# From a canonical band to an energy band: the Wigner–Seitz width rule

The band formed by the d or f shell of a metal is derived here from two separate inputs. One is the **canonical band**, a set of pure numbers fixed by the lattice. The other is the **potential function**, a function of energy fixed by the potential around one atom. Reducing the potential function to three parameters gives the band energies, and then the band width, in closed form.

## 1. Premises and conventions

1. **Crystal.** Independent, non-relativistic electrons move in a spin-independent potential on a Bravais lattice, with one atom at each site $\mathbf R$.
2. **Atomic spheres.** Each primitive cell is replaced by a sphere of equal volume. Its radius $s$ is smaller than the nearest-neighbour distance. The potential $v(r)$ in the sphere is spherically symmetric and no more singular than $1/r$, and the overlap of neighbouring spheres is ignored.
3. **Tails.** Outside its own sphere an orbital is given zero kinetic energy, so that it obeys Laplace's equation.
4. **No hybridisation.** A single angular momentum $l\ge2$ is kept, and its coupling to other angular momenta is dropped.

Two further premises enter in Sections 6 and 7.

We write $\lambda=\hbar^2/2m_e$, which equals 1 in Rydberg atomic units. The $Y_{lm}$ are real, orthonormal spherical harmonics with $m=-l,\dots,l$. A prime means $\partial/\partial r$ and a dot means $\partial/\partial E$.

## 2. What the lattice sees of one atom

Inside a sphere, the solution of the Schrödinger equation that is regular at the nucleus is $\phi(E,r)Y_{lm}$. The function $u=r\phi$ obeys

$$-\lambda u''+\left[v(r)+\frac{\lambda\,l(l+1)}{r^2}\right]u=Eu,\qquad \int_0^s u^2\,dr=1. \tag{1}$$

No boundary condition has been imposed at $s$, so there is a solution at every energy. To join it smoothly to an outside function, we need its ratio of slope to value at the surface. This is the logarithmic derivative

$$D(E)=\frac{s\,\phi'(E,s)}{\phi(E,s)}=\frac{s\,u'(E,s)}{u(E,s)}-1 .$$

To find how $D$ changes with energy, differentiate the differential equation in (1) with respect to $E$ and multiply by $u$. Then subtract the original equation multiplied by $\dot u$. The potential cancels and leaves

$$-\lambda\,(u\dot u'-\dot u u')'=u^2 .$$

Integrate from 0 to $s$. The bracket vanishes at the origin, and the right side integrates to 1, so $u\dot u'-\dot u u'=-1/\lambda$ at $r=s$. The quotient rule gives $\dot D=s(u\dot u'-\dot u u')/u^2$, and therefore

$$\dot D=-\frac{1}{\lambda\,s\,\phi(E,s)^2}. \tag{2}$$

Thus $D$ decreases with energy. It has a pole wherever $\phi(E,s)=0$, and between two poles it falls from $+\infty$ to $-\infty$. The same holds below the first pole, because the solution grows ever more steeply with $r$ as $E\to-\infty$. Each such branch of $D$ belongs to one atomic shell.

## 3. The muffin-tin orbital and the potential function

Laplace's equation has a decaying and a growing solution for each $m$. We normalise them as

$$K_m(\mathbf r)=\left(\frac sr\right)^{l+1}Y_{lm},\qquad J_m(\mathbf r)=\frac{1}{2(2l+1)}\left(\frac rs\right)^{l}Y_{lm}.$$

The factor $1/[2(2l+1)]$ is a convention that sets the scale of the quantities $P$ and $S$ below. The muffin-tin orbital is defined as

$$\chi_m(E,\mathbf r)=\begin{cases}N(E)\,\phi(E,r)\,Y_{lm}+P(E)\,J_m(\mathbf r), & r\le s,\\ K_m(\mathbf r), & r\ge s.\end{cases} \tag{3}$$

Its tail $K_m$ contains neither the energy nor the potential. The orbital is continuous and smooth if $N\phi Y_{lm}$ has the same value and slope at $s$ as $K_m-PJ_m$. The value fixes $N$. With $p=P/[2(2l+1)]$, the ratio of slope to value requires

$$D=\frac{-(l+1)-l\,p}{1-p}.$$

Solving for $p$ gives the potential function:

$$P(E)=2(2l+1)\,\frac{D(E)+l+1}{D(E)-l}. \tag{4}$$

Its derivative with respect to $D$ is $-2(2l+1)^2/(D-l)^2$. The chain rule and (2) then give

$$\dot P=\frac{2(2l+1)^2}{\lambda\,s\,\phi(E,s)^2\,(D-l)^2}>0. \tag{5}$$

So $P$ rises with energy between its poles, which lie at $D=l$.

## 4. The lattice: structure constants and canonical bands

A tail centred on a site $\mathbf R\ne0$ obeys Laplace's equation throughout the sphere at the origin. It can therefore be expanded there in growing solutions:

$$K_m(\mathbf r-\mathbf R)=-\sum_{m'}J_{m'}(\mathbf r)\,S_{m'm}(\mathbf R)+\text{terms with other } l. \tag{6}$$

This defines the **structure constants** $S_{m'm}(\mathbf R)$. Premise 4 drops the terms with other $l$.

To evaluate them, put $\mathbf R$ on the positive $z$ axis at distance $d$. Axial symmetry makes the matrix diagonal in $m$. At a small distance $\rho$ from the axis, $r^lY_{lm}$ tends to $\rho^{|m|}z^{l-|m|}\Theta_{lm}$, where $\Theta_{lm}$ is a function of the azimuth. To leading order in $\rho$,

$$K_m(\mathbf r-\mathbf R)\to\frac{(-1)^{l-|m|}\,s^{l+1}\rho^{|m|}\,\Theta_{lm}}{(d-z)^{l+|m|+1}},\qquad J_m(\mathbf r)\to\frac{\rho^{|m|}z^{l-|m|}\,\Theta_{lm}}{2(2l+1)\,s^l}.$$

By the binomial series, the coefficient of $z^{l-|m|}$ in $(d-z)^{-l-|m|-1}$ is $\binom{2l}{l+m}d^{-2l-1}$. Comparing this power of $z$ on the two sides of (6) gives

$$S_{mm}=(-1)^{l+m+1}\,2(2l+1)\binom{2l}{l+m}\left(\frac sd\right)^{2l+1}. \tag{7}$$

For d orbitals with $|m|=0,1,2$, these are $-60$, $40$ and $-10$ times $(s/d)^5$. Any other bond direction follows by a rotation of the harmonics, which keeps the matrix real and symmetric and preserves its trace. The matrix is the same for $\mathbf R$ and $-\mathbf R$, since both orbitals have the same parity.

For a wave vector $\mathbf k$, form the lattice sum

$$S_{m'm}(\mathbf k)=\sum_{\mathbf R\ne0}e^{i\mathbf k\cdot\mathbf R}\,S_{m'm}(\mathbf R). \tag{8}$$

Its terms fall as $d^{-2l-1}$, so it converges absolutely for $l\ge2$. The sum is a real symmetric matrix, and its $2l+1$ eigenvalues $S_i(\mathbf k)$ are the canonical bands. They have two properties.

- **They are independent of the atom and of the lattice constant.** Equation (7) contains no potential, and lengths enter it as the ratio $s/d$. At a fixed position in the Brillouin zone, uniform scaling of the crystal changes neither this ratio nor the phases.
- **They sum to zero at each $\mathbf k$.** The trace of (7) is proportional to $\sum_m(-1)^{l+m}\binom{2l}{l+m}=(1-1)^{2l}=0$.

## 5. Joining atom and lattice

A combination of orbitals that satisfies Bloch's theorem is

$$\psi(\mathbf r)=\sum_m c_m\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\chi_m(E,\mathbf r-\mathbf R).$$

In the sphere at the origin, the term $\mathbf R=0$ contributes the first line of (3), and the other terms contribute their tails through (6) and (8):

$$\psi=N\phi\sum_m c_mY_{lm}+\sum_{m'}J_{m'}\sum_m\left[P(E)\,\delta_{m'm}-S_{m'm}(\mathbf k)\right]c_m .$$

The first sum already solves the Schrödinger equation. The functions $J_{m'}$ do not, because they have zero kinetic energy while $E-v(r)$ is not identically zero. They are linearly independent, so each of their coefficients must vanish. This is **tail cancellation**: the tails arriving from all other sites cancel the term $PJ_m$ of the local orbital.

The condition says that the $c_m$ form an eigenvector of $S(\mathbf k)$ with eigenvalue $P(E)$. The unhybridised band energies are thus the roots of

$$P(E)=S_i(\mathbf k). \tag{9}$$

Because $P$ is increasing, each canonical value gives at most one energy between two poles of $P$.

## 6. Three parameters for the potential function

Define the **band centre** $C$ by $P(C)=0$, on the branch of $D$ that belongs to the chosen shell. By (4), this means $D(C)=-l-1$: at this energy the radial solution joins smoothly onto the decaying tail.

The regular solution is analytic in $E$, and by (5) the zero of $P$ is simple. With $\Delta=1/\dot P(C)$, the Taylor series is

$$P=\frac{E-C}{\Delta}+\tfrac12\ddot P(C)\,(E-C)^2+\dots$$

Its reciprocal is

$$\frac1P=\frac{\Delta}{E-C}+\gamma+O(E-C),\qquad \gamma=-\tfrac12\Delta^2\ddot P(C). \tag{10}$$

**The width parameter.** Setting $D-l=-(2l+1)$ in (5) gives

$$\Delta=\frac{\lambda}{2}\,s\,\phi(C,s)^2=\frac{\lambda}{\mu s^2},\qquad \mu\equiv\frac{2}{s^3\phi(C,s)^2}. \tag{11}$$

In Rydberg units this reads $\Delta=s\phi(C,s)^2/2=1/(\mu s^2)$. The pure number $\mu$ is the band mass parameter. The volume average of $\phi^2$ in the sphere is $3/s^3$, so $\mu$ is 2/3 of the ratio of that average to the surface value. A shell with little weight at the surface has a large $\mu$ and a small $\Delta$.

**The distortion parameter.** Differentiating the logarithm of (5) gives

$$\frac{\ddot P}{\dot P}=-\frac{2\dot\phi(E,s)}{\phi(E,s)}-\frac{2\dot D}{D-l}.$$

At $E=C$, equations (2) and (11) give $\dot D=-1/(2\Delta)$, so the last term, with its sign, equals $-1/[(2l+1)\Delta]$. Inserting $\dot P=1/\Delta$ and using the definition of $\gamma$,

$$\gamma=\frac{1}{2(2l+1)}+\Delta\,\frac{\dot\phi(C,s)}{\phi(C,s)}. \tag{12}$$

**Premise 5** is to drop the term $O(E-C)$ in (10). Equation (9) then becomes $\Delta/(E-C)=1/S_i-\gamma$, whose solution is the unhybridised band

$$\boxed{E_i(\mathbf k)=C+\frac{\Delta\,S_i(\mathbf k)}{1-\gamma\,S_i(\mathbf k)}} \tag{13}$$

We require $\gamma S_i<1$, so that the solution lies on the branch of this approximate $P$ that passes through $C$. The slope $dE/dS=\Delta/(1-\gamma S)^2$ is then positive, and the energies keep the order of the canonical values.

Each parameter has its own role: $C$ positions the band, $\Delta$ scales it and $\gamma$ distorts it. A positive $\gamma$ stretches the part above $C$ and compresses the part below. For $\gamma=0$, the zero trace found in Section 4 makes $C$ the mean of the $2l+1$ energies at every $\mathbf k$.

## 7. The Wigner–Seitz width rule

Two like orbitals on neighbouring sites, with the same $m$ referred to the bond axis, can be combined into a function that is even or odd under reflection in the plane midway between them. The even, bonding combination has zero normal slope on that plane. The odd, antibonding combination vanishes there.

**Premise 6**, the Wigner–Seitz rule, applies these two conditions to the whole sphere and takes the resulting energies as the band edges:

- The bottom $E_B$ has $\phi'(E_B,s)=0$, that is, $D=0$.
- The top $E_A$ has $\phi(E_A,s)=0$, that is, $D\to-\infty$.

On the branch of the chosen shell, $D$ decreases through $0$, $-l-1$ and $-\infty$ in that order, so $E_B<C<E_A$. The pole of $P$ at $D=l$ lies outside this interval. Equation (4) gives the edge values

$$P_B=-\frac{2(2l+1)(l+1)}{l},\qquad P_A=2(2l+1). \tag{14}$$

Their difference is $2(2l+1)^2/l$ and their sum is $-2(2l+1)/l$.

Put $P_A$ and $P_B$ in place of $S_i$ in (13) and subtract. Over the common denominator, the terms $\gamma P_AP_B$ in the numerator cancel. The width $W=E_A-E_B$ is

$$\boxed{W=\frac{2(2l+1)^2}{l}\,\frac{\Delta}{(1-\gamma P_A)(1-\gamma P_B)}} \tag{15}$$

Expanding in $\gamma$ with the sum of the edge values gives

$$W=\frac{2(2l+1)^2}{l}\,\Delta\left[1-\frac{2(2l+1)}{l}\,\gamma+O(\gamma^2)\right].$$

| Shell | $P_B$ | $P_A$ | $W$ at $\gamma=0$ | First-order factor |
|---|---|---|---|---|
| d ($l=2$) | $-15$ | $10$ | $25\Delta$ | $1-5\gamma$ |
| f ($l=3$) | $-56/3$ | $14$ | $98\Delta/3$ | $1-14\gamma/3$ |

For small $\gamma$, the Wigner–Seitz estimate of the d-band width is therefore about $25\Delta=25\lambda/(\mu s^2)$.

Equation (9) rests on premises 1 to 4. Equation (13) adds premise 5 and the condition $\gamma S_i<1$. Equation (15) adds premise 6 and requires $1/P_B<\gamma<1/P_A$.

## 8. Illustration: the d band of a model wiring metal

Take a face-centred cubic (fcc) metal line with an assumed sphere radius $s$ = 0.14 nm. The cubic cell of edge $a$ holds four atoms, so $a=(16\pi/3)^{1/3}s$ = 0.358 nm. The assumed potential is a square well, with $v=-U$ inside an assumed radius $b$ = 0.07 nm and $v=0$ between $b$ and $s$. All numbers below belong to this model.

### Potential parameters

Inside the well, $\phi\propto j_2(\kappa r)$ with $\kappa^2=(E+U)/\lambda$. Outside it, $\phi$ is the combination of the spherical Bessel functions $j_2(\xi r)$ and $y_2(\xi r)$ that matches in value and slope at $b$. Here $\xi^2=E/\lambda$, and $\xi$ is imaginary for $E<0$.

We assume the depth $U=\lambda x_0^2/b^2$ = 157 eV, where $x_0$ = 4.493 is the first positive zero of $j_1$. The identity $x\,dj_2/dx=xj_1-3j_2$ then gives $r\phi'/\phi=-3$ at $r=b$ for $E=0$. The outside solution at this energy is therefore $\phi_b(b/r)^3$, where $\phi_b$ is the value at $b$. It has $D=-3$ for any $s>b$, so $C=0$.

Lommel's integral, $\int_0^b j_2(\kappa r)^2r^2dr=\tfrac12b^3(j_2^2-j_1j_3)$ with the functions on the right taken at $\kappa b$, supplies the inner part of the normalisation. With $\eta=b/s$,

$$1=\phi_b^2\,b^3\left[\frac12+\frac{1-\eta^3}{3}\right].$$

Inserting $\phi(C,s)=\phi_b\eta^3$ into (11) gives

$$\mu=\frac{5-2\eta^3}{3\eta^3},\qquad \Delta=\frac{3\lambda b^3}{5s^5-2b^3s^2}. \tag{16}$$

The values are $\mu$ = 12.7 and $\Delta$ = 0.153 eV. Equation (12), with the normalised solution differentiated numerically in energy, gives $\gamma$ = 0.0113.

### Two canonical values

For the $xy$ orbital, $K\propto s^3xy/r^5$ and $J\propto xy/(10s^2)$ with the same constant. Applying $\partial_x\partial_y$ to (6) at the origin picks out the diagonal element:

$$S_{xy}(\mathbf R)=-10s^5\,\partial_x\partial_y\frac{xy}{r^5}\bigg|_{\mathbf R}=10\left(\frac sd\right)^5\left[4-\frac{5R_z^2}{d^2}-\frac{35R_x^2R_y^2}{d^4}\right]. \tag{17}$$

The fcc sites are $\mathbf R=\tfrac a2(n_1,n_2,n_3)$, with integers whose sum is even. At the zone-boundary points $X_z=\tfrac{2\pi}{a}(0,0,1)$ and $X_x=\tfrac{2\pi}{a}(1,0,0)$, the phases in (8) are $(-1)^{n_3}$ and $(-1)^{n_1}$. The reflections $x\to-x$ and $y\to-y$ leave these phases unchanged. No other d orbital is odd under both reflections, so $xy$ is an eigenvector, and the lattice sum of (17) is a canonical value.

The bracket in (17) is $-19/4$ for the four nearest neighbours in the $xy$ plane and $3/2$ for the other eight. With $d=a/\sqrt2$, these twelve sites contribute $-310(s/d)^5$ = -15.98 at $X_z$ and $190(s/d)^5$ = 9.80 at $X_x$. Summing over all sites with $|n_1|,|n_2|,|n_3|\le4$ gives the values in the table. Their separation is 25.5, against 25 between the Wigner–Seitz edge values.

### Energies and width

The last column solves (9) numerically with the Bessel solution, without premise 5.

| Level | $P$ or $S$ | $C+\Delta S$ (eV) | Equation (13) (eV) | Root of (9) (eV) |
|---|---|---|---|---|
| Bottom, $D=0$ | −15 | -2.30 | -1.97 | -1.92 |
| $xy$ at $X_z$ | -14.6 | -2.24 | -1.92 | -1.88 |
| $xy$ at $X_x$ | 10.9 | 1.68 | 1.92 | 1.87 |
| Top, $D\to-\infty$ | 10 | 1.53 | 1.73 | 1.70 |

The numerical roots put the Wigner–Seitz edges 3.62 eV apart. Equation (15) gives 3.70 eV, which is 2.1 percent more. The estimate $25\Delta$ gives 3.84 eV, which is 5.9 percent more.

The two lattice levels make no use of premise 6. Their numerical roots are 3.75 eV apart, which is 3.7 percent more than the Wigner–Seitz interval. The fcc band of the model contains both levels, so it is wider than that interval.

The potential function bends below the straight line $(E-C)/\Delta$ on both sides of $C$, so it reaches both edge values, $P_B$ and $P_A$, at higher energies than the line does. The plot shows $P(E)$ from the Bessel solution for $s$ = 0.14 nm and $b$ = 0.07 nm, together with this line and the three-parameter form (10), which follows the bend closely with $\gamma$ = 0.0113. The bend raises the bottom by 0.38 eV and the top by 0.16 eV, and these shifts partly cancel in the width, which is why $25\Delta$ remains a fair estimate.

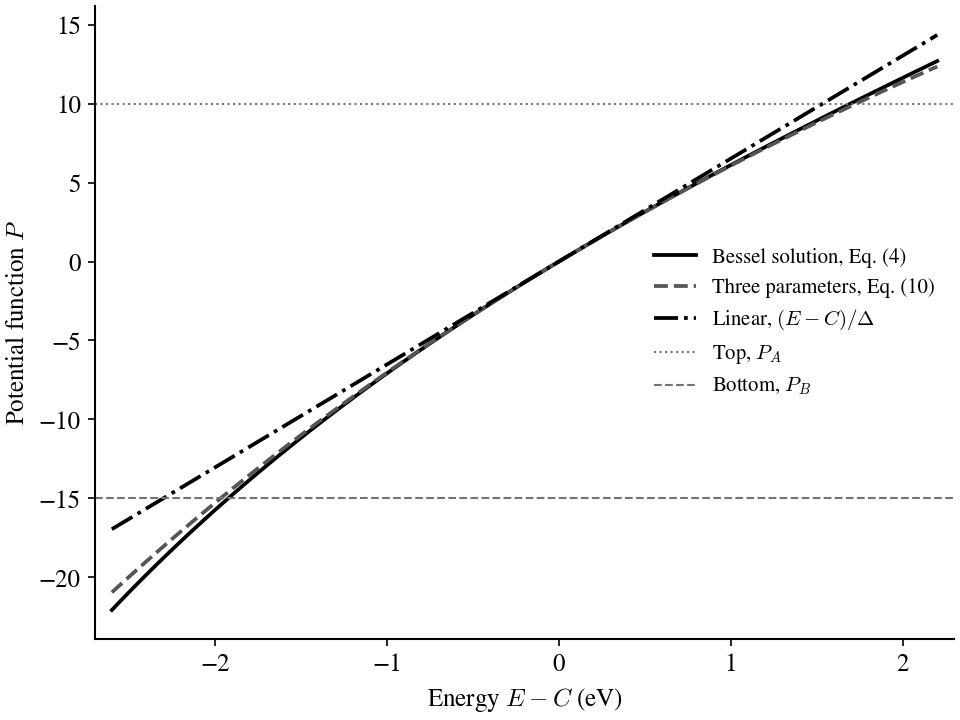

Finally, compress all lattice lengths by 2 percent while keeping the well fixed. The canonical values stay the same, and $C$ remains zero. By (16), $\Delta$ rises by 11 percent, and the estimate $25\Delta$ grows from 3.84 eV to 4.26 eV.